# Flow conservation of timing multipliers

A timing graph is a directed acyclic graph with source $s$ and sink $t$. No arc enters $s$ or leaves $t$, and every node lies on a path from $s$ to $t$. Node $i$ has arrival time $a_i$, with $a_s=0$. All other arrival times are free. Arc $(i,j)$ has a delay $d_{ij}(x)$ that depends on gate sizes $x_k>0$. The sizing problem is

$$\text{minimise } a_t \quad\text{subject to}\quad a_i+d_{ij}(x)\le a_j \ \text{ for every arc } (i,j).$$

Each delay is a sum of terms with positive coefficients, each term a product of real powers of the sizes, plus a nonnegative constant. In the variables $\ln x_k$ such a term is the exponential of a linear function, so $d_{ij}$ is convex and the whole problem is convex. It also has a strictly feasible point: take any sizes and, in topological order, choose each arrival time later than its constraints demand. By the Karush–Kuhn–Tucker theorem, multipliers $\lambda_{ij}\ge 0$ therefore exist at any minimiser.

## Problem 1: Stationarity in the arrival times

Derive the conditions that the free arrival times impose on the multipliers.

**Solution.** The Lagrangian is

$$\mathcal L=a_t+\sum_{(i,j)}\lambda_{ij}\,(a_i+d_{ij}-a_j).$$

An internal arrival time $a_k$ appears with a plus sign for each arc leaving $k$ and with a minus sign for each arc entering it. Setting $\partial\mathcal L/\partial a_k=0$ gives

$$\sum_i\lambda_{ik}=\sum_j\lambda_{kj}\qquad (k\ne s,t).$$

The multipliers form a conserved flow. At the sink the objective contributes one more term, and $\partial\mathcal L/\partial a_t=0$ gives

$$\sum_i\lambda_{it}=1.$$

Summed over all nodes, inflow minus outflow is zero, because each arc is counted once with each sign. The internal nodes contribute nothing, so the outflow of the source equals the inflow of the sink, which is 1.

With these conditions the arrival times cancel from the Lagrangian:

$$\mathcal L=\sum_{(i,j)}\lambda_{ij}\,d_{ij}(x).$$

## Problem 2: Slack, optimality and sensitivity

Define the slack of an arc as $\sigma_{ij}=a_j-a_i-d_{ij}$.

(a) Which multipliers must vanish?

(b) Show that a feasible point with a suitable flow is a global minimiser.

(c) Bound the change of the minimum when the delay of one arc $e$ grows by a constant $\delta>0$.

**Solution.** (a) Complementary slackness, a separate condition from stationarity, reads $\lambda_{ij}\sigma_{ij}=0$. Hence $\sigma_{ij}>0$ forces $\lambda_{ij}=0$.

The converse does not follow. Suppose every arc leaving an internal node $k$ has positive slack. The outflow of $k$ is then zero. By conservation its inflow is zero, and since the multipliers are nonnegative, each arc entering $k$ carries zero, even one without slack.

(b) Let $(x,a)$ be feasible, and let $\lambda\ge0$ satisfy the flow conditions, complementary slackness and stationarity of $\sum\lambda_{ij}d_{ij}$ in the sizes. For any other feasible point $(x',a')$, multiply each constraint by its $\lambda_{ij}$ and add. The flow conditions leave

$$a_t'\ \ge\ \sum\lambda_{ij}d_{ij}(x')\ \ge\ \sum\lambda_{ij}d_{ij}(x)\ =\ a_t .$$

The second step holds because a stationary point of a convex function of $\ln x$ is its minimum. The last step is complementary slackness combined with the flow conditions.

(c) With the longer delay on arc $e$, the first sum gains $\lambda_e\delta$. The same chain of inequalities gives, for the new minimum,

$$a_t^{\min}(\delta)\ \ge\ a_t^{\min}(0)+\lambda_e\,\delta .$$

The argument did not use the sign of $\delta$, so the bound also holds when a constant part of the delay is removed.

## Problem 3: Stage efforts along an unbranched chain

A gate with logical effort $g$, input capacitance $x$, load $y$ and parasitic delay $p$ has delay $gy/x+p$, in units of the technology time constant $\tau$. The term $f=gy/x$ is its stage effort. Consider a chain of $n$ gates with free input capacitances $x_1,\dots,x_n$ and fixed final load $x_{n+1}=C_L$, in which gate $k$ drives gate $k+1$ and nothing else. What does the flow imply for the stage efforts?

**Solution.** Each node between two gates has one arc in and one arc out. By conservation, all arcs of the chain carry the same multiplier $\lambda$. For $k\ge2$, the size $x_k$ enters two delays, as the load of gate $k-1$ and as the drive of gate $k$:

$$x_k\frac{\partial}{\partial x_k}\left[\lambda\left(\frac{g_{k-1}x_k}{x_{k-1}}+\frac{g_kx_{k+1}}{x_k}\right)\right]=\lambda\,(f_{k-1}-f_k)=0 .$$

If $\lambda>0$, all stage efforts equal a common value $f$. Their product is $f^n=G\,C_L/x_1$ with $G=\prod_k g_k$, so

$$x_1=\frac{G\,C_L}{f^{\,n}} .$$

## Problem 4: A fork

A driver with logical effort $g_0$ and fixed input capacitance $C_1$ carries the full unit flow. It drives several chains, labelled $\beta$, each of the kind in Problem 3, with $n_\beta$ gates, total parasitic delay $P_\beta$, first input capacitance $x_\beta$ and the same final load $C_L$. All chains end at the sink. Find the flow in each branch and the equation that fixes the sizes.

**Solution.** The driver's stage effort is $f_0=g_0\sum_\beta x_\beta/C_1$. The capacitance $x_\beta$ loads the driver, with multiplier 1, and drives the first gate of its branch, with multiplier $\lambda_\beta$. Stationarity in $\ln x_\beta$ gives

$$\frac{g_0x_\beta}{C_1}=\lambda_\beta f_\beta ,$$

where $f_\beta$ is the effort of that first gate. The left side is positive, so $\lambda_\beta>0$. By complementary slackness no branch has slack, and by Problem 3 all its gates share the effort $f_\beta$. All branches thus take the same time $D$ from the fork to the sink:

$$n_\beta f_\beta+P_\beta=D .$$

Define the path effort $F_\beta=g_0G_\beta C_L/C_1$. Inserting $x_\beta=G_\beta C_L/f_\beta^{\,n_\beta}$ yields

$$\lambda_\beta=\frac{F_\beta}{f_\beta^{\,n_\beta+1}} .$$

Conservation at the fork, $\sum_\beta\lambda_\beta=1$, becomes one equation for $D$:

$$\sum_\beta F_\beta\left(\frac{n_\beta}{D-P_\beta}\right)^{n_\beta+1}=1 .$$

For $D$ above the largest $P_\beta$, the left side falls continuously from infinity to zero, so there is one root. Summing the stationarity conditions over the branches also gives

$$f_0=\sum_\beta\lambda_\beta f_\beta .$$

The driver's stage effort is the flow-weighted mean of the branch efforts. With a single branch, $\lambda=1$ and $f_0=f=F^{1/(n+1)}$, the equal-effort rule.

## Problem 5: The carry-skip adder

A model adder has three blocks of 4 bits and carry-in zero. Let $c_1$ and $c_2$ be the carries out of blocks 1 and 2. The timing graph has nodes $s$, $c_1$, $c_2$, $t$ and five arcs:

- **$s\to c_1$:** a chain of fixed carry cells forms $c_1$. The input of its last cell settles at time $\rho$.
- **$s\to c_2$:** an identical fixed chain forms $G_2$, the carry that block 2 produces for zero carry-in. $G_2$ then passes the bypass multiplexer.
- **$c_1\to c_2$:** the bypass. The multiplexer selects $c_1$ if all bits of block 2 propagate, and $G_2$ otherwise.
- **$c_1\to t$:** the ripple path through three carry cells of block 2 and the sum gate of its top bit.
- **$c_2\to t$:** the ripple path through three carry cells of block 3 and the sum gate of its top bit.

The multiplexer's choice is logically correct: if some bit does not propagate, the carry out of block 2 does not depend on $c_1$ and equals $G_2$. Select and propagate signals are taken as settled before the carries arrive. The other outputs and the loads of the other sum gates are left out of the model.

All parameters in the following table are assumed. Capacitances are in units of a reference capacitance, delays in $\tau$.

| Quantity | Assumed value |
|---|---|
| Carry cell: logical effort $g_c$, parasitic $p_c$ | 1.5, 1.5 |
| Multiplexer data input: $g_m$, $p_m$ | 2, 2 |
| Sum gate: $g_\Sigma$, $p_\Sigma$ | 4, 4 |
| Input capacitance $C_1$ of the last cell in each fixed chain | 4 |
| Load $C_L$ of each top sum gate | 40 |
| Settling time $\rho$ | 10 |

Both data inputs of the multiplexer have capacitance $x_b$. The ripple path of block 2 starts with input capacitance $x_r$. All gates after the fixed chains are free to be sized.

(a) Find the multipliers, the sizes $x_b$ and $x_r$, and the minimum delay.

(b) Bound the cost of an additional multiplexer delay $\delta$ of 1 $\tau$.

**Solution.** (a) Conservation at the two carries and the condition at the sink read

$$\lambda_{s1}=\lambda_{12}+\lambda_{1t},\qquad \lambda_{s2}+\lambda_{12}=\lambda_{2t},\qquad \lambda_{1t}+\lambda_{2t}=1 .$$

Try $\lambda_{s2}=0$. Then $\lambda_{s1}=1$ and $\lambda_{12}=\lambda_{2t}=\lambda_b$, with $\lambda_{1t}=\lambda_r=1-\lambda_b$. This is the fork of Problem 4, with $c_1$ feeding two branches:

- The bypass branch has $n_b=5$ gates (multiplexer, three carry cells, sum gate), with $G_b=g_mg_c^3g_\Sigma$ and $P_b=p_m+3p_c+p_\Sigma$.
- The ripple branch has $n_r=4$ gates (three carry cells, sum gate), with $G_r=g_c^3g_\Sigma$ and $P_r=3p_c+p_\Sigma$.

The trial must agree with the slack of the arc $s\to c_2$. The two multiplexer inputs settle at

$$\rho+\frac{g_c(x_b+x_r)}{C_1}+p_c\quad\text{for } c_1,\qquad \rho+\frac{g_cx_b}{C_1}+p_c\quad\text{for } G_2 .$$

From there the multiplexer delay is the same, so the slack is

$$\sigma_{s2}=\frac{g_cx_r}{C_1}=\lambda_rf_r>0 .$$

The multiplier $\lambda_{s2}=0$ satisfies complementary slackness, and by Problem 2(b) the point is a global minimiser of the model.

The path efforts, with $g_0=g_c$, are $F_b=$ 405 and $F_r=$ 202. The fork equation

$$F_b\left(\frac{5}{D-P_b}\right)^{6}+F_r\left(\frac{4}{D-P_r}\right)^{5}=1$$

has the root $D=$ 24.6 $\tau$. The rest follows from Problem 4:

| | Bypass branch | Ripple branch |
|---|---|---|
| Stage effort $f$ | 2.82 | 4.02 |
| Multiplier $\lambda$ | 0.808 | 0.192 |
| First input capacitance $x$ | 6.07 | 2.06 |

The last cell of block 1 has stage effort $f_0=\lambda_bf_b+\lambda_rf_r=$ 3.05. The minimum delay is

$$a_t=\rho+f_0+p_c+D,$$

which is 39.1 $\tau$. The slack of the arc $s\to c_2$ is 0.773 $\tau$.

At $c_1$ the unit flow splits between bypass and ripple. At $c_2$ the bypass flow passes on unchanged, because the arc from $G_2$ adds nothing.

(b) The additional delay $\delta$ lies on the arcs $c_1\to c_2$ and $s\to c_2$, whose multipliers add to $\lambda_b$. By the argument of Problem 2(c) the minimum rises by at least $\lambda_b\delta$. Applying the same bound from the modified adder back to the original, with the modified adder's multiplier $\lambda_b'$, gives an upper limit:

$$\lambda_b\,\delta\ \le\ \Delta a_t\ \le\ \lambda_b'\,\delta .$$

Solving the fork equation with $P_b+\delta$ in place of $P_b$ gives $\lambda_b'=$ 0.8525. The limits are therefore 0.8079 $\tau$ and 0.8525 $\tau$, and the resized adder's delay rises by 0.8312 $\tau$. Since the ripple branch keeps a positive share of the unit flow, $\lambda_b'<1$, and the rise is smaller than $\delta$.

The plot below shows the rise $\Delta a_t$ and its two limits as functions of $\delta$, with all other parameters as in the table and with $\lambda_b'$ and the sizes found anew for each $\delta$. For small $\delta$ the three curves nearly coincide. As $\delta$ grows, the rise bends upward from the straight lower limit but stays below the upper one.

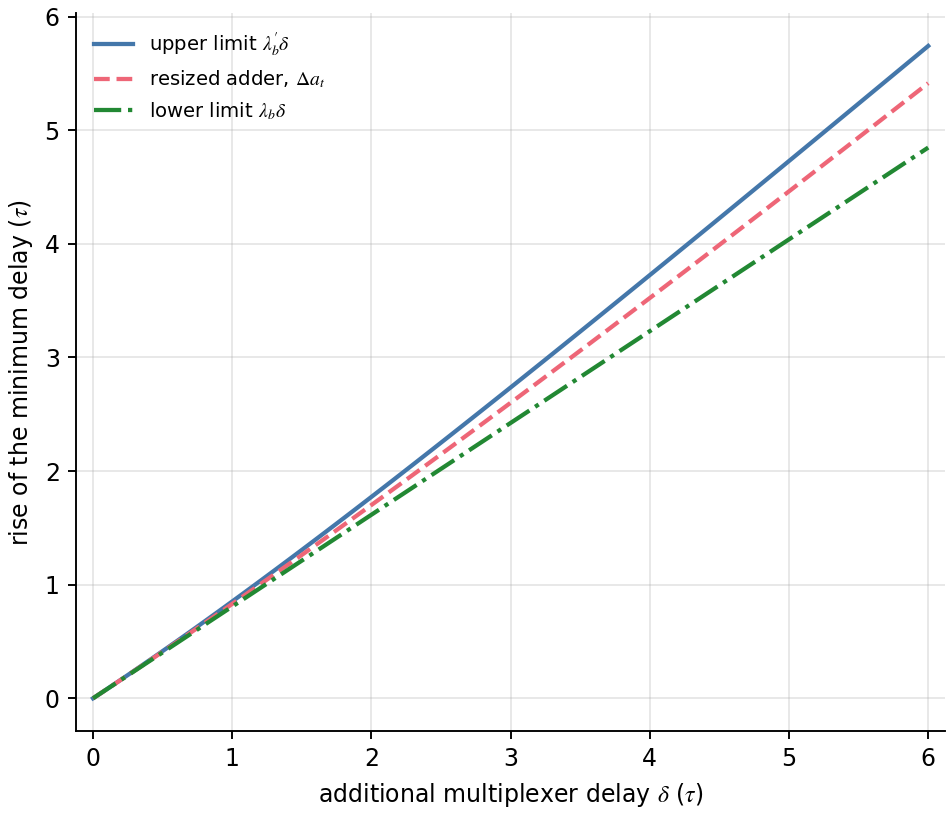

